\appendix
\section{The minimum-variance alchemical path for an adatom in a harmonic well}

\subsection{Problem}

An adatom on Pt(111) is modelled as a classical particle bound to one site of a rigid surface by an isotropic harmonic potential. Its displacement $x$ from the site has $d=3$ Cartesian components, each ranging over the whole real line. An alchemical transformation changes the stiffness from $k_0$ to $k_1=rk_0$ at fixed mass and temperature, so that the two end states have the potentials
\begin{equation}
U_0(x)=\tfrac12 k_0|x|^2,\qquad U_1(x)=\tfrac12 k_1|x|^2 .
\label{eq:wells}
\end{equation}
The temperature is $T=300$~K and the stiffness ratio is $r=100$. The soft well has the assumed stiffness $k_0=2$~N/m, which gives $k_1=200$~N/m. The harmonic form and this stiffness define a model system, and all results below belong to that model.

The Helmholtz free-energy difference $\Delta A=A_1-A_0$ is to be estimated by thermodynamic integration over a coupling parameter $0\le\lambda\le1$, with a standard error $s=1$~meV. The $N$ samples are drawn from the equilibrium distributions along the path and are statistically independent. The grid in $\lambda$ is taken in the fine limit, in which sums over its nodes become integrals.

\begin{enumerate}
\item[(a)] Calculate $\Delta A$, and express the variance of its estimate in terms of the path and the allocation of samples along it.
\item[(b)] Find $N$ for a stiffness linear in $\lambda$ with uniform allocation, and for the best path through isotropic harmonic wells centred on the site.
\item[(c)] Find the path of least variance among all families of distributions that join the end states. Calculate $N$ and describe the potential halfway along this path.
\item[(d)] The potential of part (c) contains an energy offset whose best value is $\Delta A$. Find $N$ for uniform allocation when the offset is too large by $50$~meV and when it is set to zero. Find the error in the offset at which the advantage over the best harmonic path is lost.
\item[(e)] Compare the variances for $n=2$, $3$ and $10$ non-interacting adatoms transformed together. Determine whether the result for independent samples also bounds the length of a Markov chain with small steps.
\end{enumerate}

\subsection{Solution}

\subsubsection*{(a) Free energy and variance of the estimate}

Let $\beta=1/(k_{\mathrm B}T)$. A potential $U$ has the reduced form $u=\beta U$, the configuration integral $Z=\int e^{-u}\,dx$ and the probability density $p=e^{-u}/Z$. Because the mass is unchanged, the momentum integrals cancel between the end states, and the reduced free-energy difference is $\Delta f=\beta\Delta A=-\ln(Z_1/Z_0)$. In the wells of Eq.~\eqref{eq:wells} each component of $x$ is Gaussian with variance $\sigma_i^2=k_{\mathrm B}T/k_i$. Hence $Z_i=(2\pi\sigma_i^2)^{d/2}$ and
\begin{equation}
\Delta A=\frac d2\,k_{\mathrm B}T\ln r .
\label{eq:dA}
\end{equation}
With $k_{\mathrm B}T=4.14 \times 10^{-21}~\mathrm{J}=25.85$~meV, the widths are $\sigma_0=0.455$~\AA{} and $\sigma_1=0.0455$~\AA{}. Equation~\eqref{eq:dA} gives $\Delta f=6.908$ and $\Delta A=178.6$~meV.

A path is a family of potentials $u_\lambda(x)$ that joins $u_0$ to $u_1$. We take these potentials to be finite at every $x$ and smooth enough in $\lambda$ for differentiation under the integral sign. A dot denotes $\partial/\partial\lambda$ at fixed $x$, and $\langle\cdots\rangle_\lambda$ denotes an average over $p_\lambda$. Differentiating $Z_\lambda$ gives $-d\ln Z_\lambda/d\lambda=\langle\dot u\rangle_\lambda$, and therefore
\begin{equation}
\Delta f=\int_0^1\langle\dot u\rangle_\lambda\,d\lambda ,
\qquad
\frac{\dot p_\lambda}{p_\lambda}=-\bigl(\dot u_\lambda-\langle\dot u\rangle_\lambda\bigr).
\label{eq:ti}
\end{equation}
By the second relation, the variance of the sampled quantity $\dot u$ equals the Fisher information of the family,
\begin{equation}
g(\lambda)=\langle\dot u^2\rangle_\lambda-\langle\dot u\rangle_\lambda^2
=\int\frac{\dot p_\lambda^{\,2}}{p_\lambda}\,dx ,
\label{eq:fisher}
\end{equation}
which we require to be finite. Adding a function of $\lambda$ alone to $u_\lambda$ changes neither $p_\lambda$ nor $g$.

Place $M$ nodes $\lambda_j$ at the midpoints of equal intervals, and draw $N_j=N\rho(\lambda_j)/M$ samples at node $j$. The allocation density $\rho$ is positive and normalised to $\int_0^1\rho\,d\lambda=1$. The estimate $\widehat{\Delta f}$ is the sum of the $M$ sample means of $\dot u$, each with weight $1/M$. The variances of independent means add, so that the estimate has the variance $\sum_j g(\lambda_j)/(M^2N_j)$. On the fine grid this becomes
\begin{equation}
\operatorname{var}\widehat{\Delta f}=\frac VN,\qquad
V=\int_0^1\frac{g(\lambda)}{\rho(\lambda)}\,d\lambda .
\label{eq:V}
\end{equation}
The Cauchy--Schwarz inequality, applied to the functions $\sqrt{g/\rho}$ and $\sqrt\rho$, gives
\begin{equation}
V\ge L^2,\qquad L=\int_0^1\sqrt{g(\lambda)}\,d\lambda ,
\label{eq:length}
\end{equation}
with equality for $\rho=\sqrt g/L$. The Fisher length $L$ is unchanged by a monotonic change of the parameter $\lambda$. Minimising the variance therefore amounts to finding the shortest path and sampling it uniformly in arc length.

The standard error of $\Delta A$ is $k_{\mathrm B}T\sqrt{V/N}$. Setting it equal to $s$ gives the required number of samples,
\begin{equation}
N=V\left(\frac{k_{\mathrm B}T}{s}\right)^2
=V\left(\frac{25.85~\mathrm{meV}}{1~\mathrm{meV}}\right)^2
=668.3\,V .
\label{eq:N}
\end{equation}

\subsubsection*{(b) Paths through harmonic wells}

For $U_\lambda=\tfrac12k_\lambda|x|^2$ we have $\dot u=(\dot k_\lambda/k_\lambda)\,u$. At equilibrium $u$ is half the sum of the squares of $d$ independent standard normal variables. Each square has variance $2$, so $u$ has variance $d/2$ and
\begin{equation}
g(\lambda)=\frac d2\left(\frac{\dot k_\lambda}{k_\lambda}\right)^2 .
\label{eq:gharm}
\end{equation}
For the linear path $k_\lambda=k_0[1+(r-1)\lambda]$, the standard deviation $k_{\mathrm B}T\sqrt g$ of $\partial U/\partial\lambda$ falls from $3.13$~eV at the soft end to $31.3$~meV at the stiff end. With $\rho=1$, Eq.~\eqref{eq:V} gives
\begin{equation}
V_{\mathrm{lin}}=\frac d2\int_0^1\frac{(r-1)^2\,d\lambda}{[1+(r-1)\lambda]^2}
=\frac d2\,\frac{(r-1)^2}{r}=147.0,
\label{eq:Vlin}
\end{equation}
and Eq.~\eqref{eq:N} requires $N_{\mathrm{lin}}=9.83 \times 10^{4}$ samples.

For any choice of $k_\lambda$, Eq.~\eqref{eq:gharm} gives the length $L=\sqrt{d/2}\int_0^1|\dot k_\lambda/k_\lambda|\,d\lambda$. This is at least $\sqrt{d/2}\,\ln r$, and every monotonic $k_\lambda$ attains that value. The geometric schedule $k_\lambda=k_0r^\lambda$ makes $g$ constant, so that uniform allocation is optimal for it. The least variance within this family is thus
\begin{equation}
V_{\mathrm{geo}}=\frac d2(\ln r)^2=31.81.
\label{eq:Vgeo}
\end{equation}
The length is $L=5.64$, the standard deviation of $\partial U/\partial\lambda$ is $146$~meV at every $\lambda$, and $N_{\mathrm{geo}}=2.13 \times 10^{4}$ samples are required.

\subsubsection*{(c) The shortest path among all distributions}

Write $\psi_\lambda=\sqrt{p_\lambda}$, and introduce the inner product $(F,G)=\int FG\,dx$ with the norm $\|F\|=(F,F)^{1/2}$. Normalisation of $p_\lambda$ places $\psi_\lambda$ on the unit sphere, $\|\psi_\lambda\|=1$, and differentiating this condition gives $(\psi_\lambda,\dot\psi_\lambda)=0$. Since $\dot p=2\psi\dot\psi$, Eqs.~\eqref{eq:fisher} and \eqref{eq:length} become
\begin{equation}
g=4\|\dot\psi_\lambda\|^2,\qquad L=2\int_0^1\|\dot\psi_\lambda\|\,d\lambda .
\label{eq:sphere}
\end{equation}
The Fisher length is twice the length of the curve traced on the sphere. The angle $a$ between the end points is given by their overlap,
\begin{equation}
\cos a=(\psi_0,\psi_1)=\int\sqrt{p_0\,p_1}\,dx .
\label{eq:overlap}
\end{equation}
For two distinct positive densities the overlap lies strictly between $0$ and $1$, so that $0<a<\pi/2$.

To bound the length of an arbitrary path, define the angle $\theta(\lambda)$ by $\cos\theta=(\psi_0,\psi_\lambda)$. Differentiating and using the orthogonality of $\psi_\lambda$ and $\dot\psi_\lambda$, we obtain
\begin{equation}
-\dot\theta\sin\theta=(\psi_0,\dot\psi_\lambda)
=(\psi_0-\psi_\lambda\cos\theta,\;\dot\psi_\lambda).
\end{equation}
The function $\psi_0-\psi_\lambda\cos\theta$ has the norm $\sin\theta$. The Cauchy--Schwarz inequality then gives $|\dot\theta|\le\|\dot\psi_\lambda\|$ wherever $\theta>0$. Integration from the last zero of $\theta$ to $\lambda=1$, where $\theta=a$, shows that every path has $L\ge2a$.

To attain this bound, take the unit vector $\psi_\perp=(\psi_1-\psi_0\cos a)/\sin a$, which is orthogonal to $\psi_0$, and set $\psi_\lambda=\psi_0\cos(\lambda a)+\psi_\perp\sin(\lambda a)$. In terms of the end densities this great circle is
\begin{equation}
\sqrt{p_\lambda}=\frac{\sin[(1-\lambda)a]\,\sqrt{p_0}+\sin(\lambda a)\,\sqrt{p_1}}{\sin a}.
\label{eq:circle}
\end{equation}
Both coefficients are non-negative and do not vanish together, so the right-hand side is the positive root of a normalised density. The speed is $\|\dot\psi_\lambda\|=a$, which gives $g=4a^2$ at every $\lambda$ and $L=2a$. Uniform allocation is therefore optimal, and the least variance of thermodynamic integration over all paths and allocations is
\begin{equation}
\operatorname{var}\frac{\widehat{\Delta A}}{k_{\mathrm B}T}=\frac{V_{\mathrm{gc}}}{N}
=\frac{4a^2}{N}<\frac{\pi^2}{N}.
\label{eq:main}
\end{equation}
The derivation of Eq.~\eqref{eq:main} uses independent equilibrium samples and the regularity conditions of part (a). It uses neither the harmonic form of the wells nor the number of coordinates.

For the wells of Eq.~\eqref{eq:wells}, the integrand of Eq.~\eqref{eq:overlap} is $\exp[-\beta(k_0+k_1)|x|^2/4]/\sqrt{Z_0Z_1}$. The Gaussian integral gives
\begin{equation}
\cos a=\left(\frac{2\sqrt{k_0k_1}}{k_0+k_1}\right)^{d/2}
=\left(\frac{2\sqrt r}{1+r}\right)^{d/2}.
\label{eq:cosa}
\end{equation}
For one adatom $\cos a=0.0881$ and $a=1.483$~rad, so that $L=2.965$ and $V_{\mathrm{gc}}=8.792$. The standard deviation of $\partial U/\partial\lambda$ is $2a\,k_{\mathrm B}T=76.7$~meV along the whole path, and Eq.~\eqref{eq:N} gives
\begin{equation}
N_{\mathrm{gc}}=668.3\times8.792=5880.
\end{equation}
This is smaller than $N_{\mathrm{lin}}$ by a factor of $16.7$ and smaller than $N_{\mathrm{geo}}$ by a factor of $3.62$. Equations~\eqref{eq:Vlin}, \eqref{eq:Vgeo} and \eqref{eq:cosa} contain the stiffnesses through their ratio, so the three sample counts do not depend on the assumed $k_0$.

The plot below shows the three variance coefficients against the stiffness ratio for one adatom ($d=3$) with uniform allocation, with the value $r=100$ of the problem marked. The paths give nearly the same variance when the two wells are similar. As $r$ increases, $V_{\mathrm{lin}}$ and $V_{\mathrm{geo}}$ grow without limit, whereas $V_{\mathrm{gc}}$ levels off below the bound $\pi^2=9.870$ of Eq.~\eqref{eq:main}.

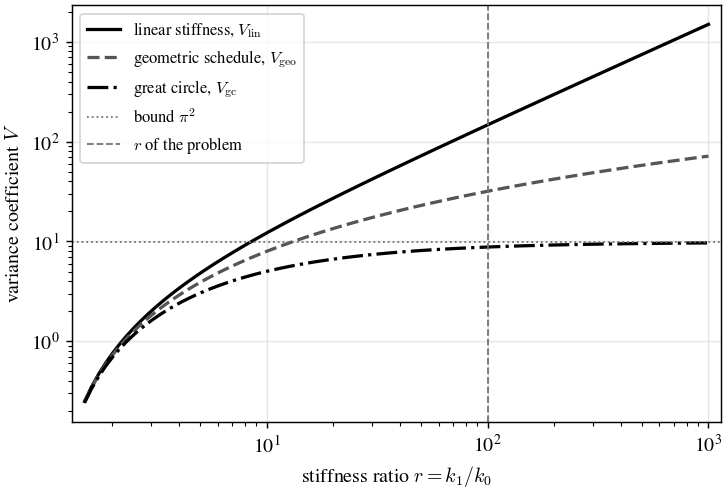

A potential that generates the great circle is
\begin{equation}
U_\lambda=-2k_{\mathrm B}T\ln
\frac{\sin[(1-\lambda)a]\,e^{-\beta U_0/2}+\sin(\lambda a)\,e^{-\beta(U_1-C)/2}}{\sin a},
\label{eq:pot}
\end{equation}
with the energy offset $C=\Delta A$. Indeed $e^{-\beta U_0/2}=\sqrt{Z_0}\,\psi_0$ and $e^{-\beta(U_1-\Delta A)/2}=\sqrt{Z_0}\,\psi_1$, so that $e^{-\beta U_\lambda}=Z_0p_\lambda$ with $p_\lambda$ from Eq.~\eqref{eq:circle}. For a general $C$ the potential runs from $U_0$ to $U_1-C$. The integral in Eq.~\eqref{eq:ti} then yields $\beta(\Delta A-C)$, and $\Delta A$ follows by adding the known offset to $k_{\mathrm B}T$ times this integral.

To describe the midpoint for $C=\Delta A$, introduce the logarithmic ratio of the end densities,
\begin{equation}
w(x)=\ln\frac{p_1}{p_0}=\beta\left[\Delta A-\tfrac12(k_1-k_0)|x|^2\right].
\label{eq:w}
\end{equation}
At $\lambda=1/2$ the two terms in Eq.~\eqref{eq:pot} stand in the ratio $1:e^{w/2}$. Differentiation with respect to $x$ gives the force
\begin{equation}
-\nabla U_{1/2}=-k_{\mathrm{eff}}\,x,\qquad
k_{\mathrm{eff}}=\frac{k_0+k_1e^{w/2}}{1+e^{w/2}} .
\end{equation}
At the site $e^{w/2}=r^{d/4}$ and $k_{\mathrm{eff}}=194$~N/m, while far from it $k_{\mathrm{eff}}$ tends to $k_0$. The two stiffnesses have equal weight where $w=0$, at the radius
\begin{equation}
R_*=\sqrt{\frac{2\Delta A}{k_1-k_0}}
=\sqrt{\frac{2\times2.86 \times 10^{-20}~\mathrm{J}}{198~\mathrm{N/m}}}
=0.170~\text{\AA}.
\end{equation}
The optimal intermediate state thus has a stiff core inside a soft outer well, with the changeover between $\sigma_1$ and $\sigma_0$. The midpoint of the geometric schedule is instead a single well of stiffness $\sqrt{k_0k_1}=20$~N/m.

\subsubsection*{(d) An error in the offset}

Let $C=\Delta A+k_{\mathrm B}T\,\delta$, and put $\kappa=e^{\delta/2}$ and $\phi=\lambda a$, with $a$ kept at the value of Eq.~\eqref{eq:cosa}. Equation~\eqref{eq:pot} now makes $\psi_\lambda$ proportional to $\sin(a-\phi)\,\psi_0+\kappa\sin\phi\,\psi_1$. After normalisation this is again a point of the great circle. Comparing the ratio of its coefficients with that in Eq.~\eqref{eq:circle} shows that its angle $\theta$ from $\psi_0$ obeys
\begin{equation}
\frac{\sin\theta}{\sin(a-\theta)}=\kappa\,\frac{\sin\phi}{\sin(a-\phi)} .
\label{eq:map}
\end{equation}
The offset therefore leaves the arc and its length $2a$ unchanged, but it alters the speed along the arc, and $g=4a^2(d\theta/d\phi)^2$.

The logarithmic derivative of Eq.~\eqref{eq:map}, together with $\cot y+\cot(a-y)=\sin a/[\sin y\,\sin(a-y)]$, gives
\begin{equation}
\frac{d\theta}{d\phi}=\frac{\sin\theta\,\sin(a-\theta)}{\sin\phi\,\sin(a-\phi)} .
\label{eq:speed}
\end{equation}
To eliminate $\phi$ we use the identity
\begin{equation}
\sin^2y+\sin^2(a-y)+2\cos a\,\sin y\,\sin(a-y)=\sin^2a .
\label{eq:ident}
\end{equation}
At $y=\phi$ it reads $\sin^2a/[\sin\phi\,\sin(a-\phi)]=t+1/t+2\cos a$, where $t=\sin\phi/\sin(a-\phi)$. By Eq.~\eqref{eq:map}, $t=\sin\theta/[\kappa\sin(a-\theta)]$. Inserting this in Eq.~\eqref{eq:speed} and using Eq.~\eqref{eq:ident} once more at $y=\theta$, we find
\begin{equation}
\frac{d\theta}{d\phi}=1+\frac{(\kappa-1)\sin^2(a-\theta)+(\kappa^{-1}-1)\sin^2\theta}{\sin^2a} .
\end{equation}
For uniform allocation, $V=\int_0^1g\,d\lambda=4a\int_0^a(d\theta/d\phi)\,d\theta$. Each squared sine in the numerator integrates to $(a-\sin a\cos a)/2$, and $\kappa+\kappa^{-1}=2\cosh(\delta/2)$. The result is
\begin{equation}
V(\delta)=4a^2\left[1+B\left(\cosh\frac\delta2-1\right)\right],\qquad
B=\frac{a-\sin a\cos a}{a\sin^2a}.
\label{eq:offset}
\end{equation}
The coefficient $B$ is positive because $a>\sin a\cos a$, so the variance is even in $\delta$ and least at $\delta=0$. The condition $B<1$ is equivalent to $a<\tan a$, which holds for $0<a<\pi/2$. For any number of coordinates it follows that
\begin{equation}
V(\delta)<\pi^2\cosh(\delta/2).
\label{eq:offbound}
\end{equation}

For one adatom $B=0.948$. An offset too large by $50$~meV has $\delta=1.93$, which gives $V=13.0$ and $N=8690$, still below $N_{\mathrm{geo}}$. A zero offset has $\delta=-\Delta f$, which gives $V=132$ and $N=8.85 \times 10^{4}$, above $N_{\mathrm{geo}}$. Solving $V(\delta)=V_{\mathrm{geo}}$ yields the error at which the two paths need the same number of samples,
\begin{equation}
|C-\Delta A|=2k_{\mathrm B}T\,\operatorname{arcosh}\left[1+\frac1B\left(\frac{V_{\mathrm{geo}}}{4a^2}-1\right)\right]
=103~\mathrm{meV}.
\end{equation}
The uniformly sampled potential of Eq.~\eqref{eq:pot} has a smaller variance than the best harmonic path when $C$ lies closer than this to $\Delta A$.

\subsubsection*{(e) System size and the premise of independence}

For $n$ non-interacting adatoms, each bound to its own site, $x$ collects all $d=3n$ displacement components and Eq.~\eqref{eq:wells} keeps its form. Equations~\eqref{eq:Vlin} and \eqref{eq:Vgeo} make $V_{\mathrm{lin}}$ and $V_{\mathrm{geo}}$ proportional to $n$. The overlap of Eq.~\eqref{eq:cosa} is the $n$th power of its value for one adatom, so that $a$ rises towards $\pi/2$ and $V_{\mathrm{gc}}$ towards $\pi^2=9.870$. Table~\ref{tab:size} lists the values.

\begin{table}[h]
\centering
\caption{Overlap and variance coefficients $V=N\operatorname{var}\widehat{\Delta f}$ for $n$ model adatoms with $r=100$ and uniform allocation. The great circle has $C=\Delta A$.}
\label{tab:size}
\begin{tabular}{ccccc}
\hline
$n$ & $\cos a$ & $V_{\mathrm{lin}}$ & $V_{\mathrm{geo}}$ & $V_{\mathrm{gc}}$\\
\hline
1 & $0.0881$ & $147.0$ & $31.81$ & $8.792$\\
2 & $0.00776$ & $294.0$ & $63.62$ & $9.772$\\
3 & $6.84 \times 10^{-4}$ & $441.0$ & $95.43$ & $9.861$\\
10 & $2.82 \times 10^{-11}$ & $1470$ & $318.1$ & $9.870$\\
\hline
\end{tabular}
\end{table}

For ten adatoms the best harmonic path needs $2.13 \times 10^{5}$ samples to give the total $\Delta A$ with the standard error $s$. With $C=\Delta A$, the great circle needs no more than $\pi^2(k_{\mathrm B}T/s)^2=6600$ independent samples for any $n$. By Eq.~\eqref{eq:offbound} the count remains bounded in $n$ if the error in the total offset remains bounded. For $C=0$, in contrast, $|\delta|=(3n/2)\ln r$, and the variance in Eq.~\eqref{eq:offset} grows exponentially with $n$.

To examine the premise of independence, take $C=\Delta A$ and $\lambda=1/2$. Equations~\eqref{eq:circle}, \eqref{eq:pot} and \eqref{eq:w} give
\begin{equation}
p_{1/2}=\frac{(\sqrt{p_0}+\sqrt{p_1})^2}{2(1+\cos a)}
=\sqrt{p_0p_1}\;\frac{1+\cosh(w/2)}{1+\cos a},
\qquad
\dot u=-2a\cot\frac a2\,\tanh\frac w4 .
\label{eq:mid}
\end{equation}
The sampled quantity has opposite signs in the regions $w>0$ and $w<0$. Where $w<0$ we have $p_1<\sqrt{p_0p_1}$, so $p_1$ places a probability of at least $1-\cos a$ in the region $w>0$. The same argument holds for $p_0$ in the region $w<0$. By the first form of $p_{1/2}$, each region then has a probability of at least $(1-\cos a)/[2(1+\cos a)]$, which tends to $1/2$ as $n$ grows.

The second form of $p_{1/2}$ bounds the probability $P_b$ of the band $|w|\le b$ between the regions, for any $b>0$:
\begin{equation}
P_b\le\frac{[1+\cosh(b/2)]\cos a}{1+\cos a}.
\label{eq:band}
\end{equation}
Consider a stationary Markov chain that samples $p_{1/2}$ and changes $w$ by at most $2b$ in one step. Each passage from $w>b$ to $w<-b$, or back, requires a visit to the band. The mean number of passages per step is therefore at most $P_b$. For $b=1$, Eq.~\eqref{eq:band} gives $P_b\le0.172$ for one adatom and $P_b\le6.01 \times 10^{-11}$ for ten, and in the latter case the chain takes on average at least $1.67 \times 10^{10}$ steps per passage. This lower bound grows exponentially with $n$, whereas two successive independent samples lie on opposite sides with a probability that tends to $1/2$. The size-independent bound $\pi^2/N$ of Eq.~\eqref{eq:main} thus holds with $N$ counting independent samples, and it does not bound the number of steps that such a chain needs to supply them.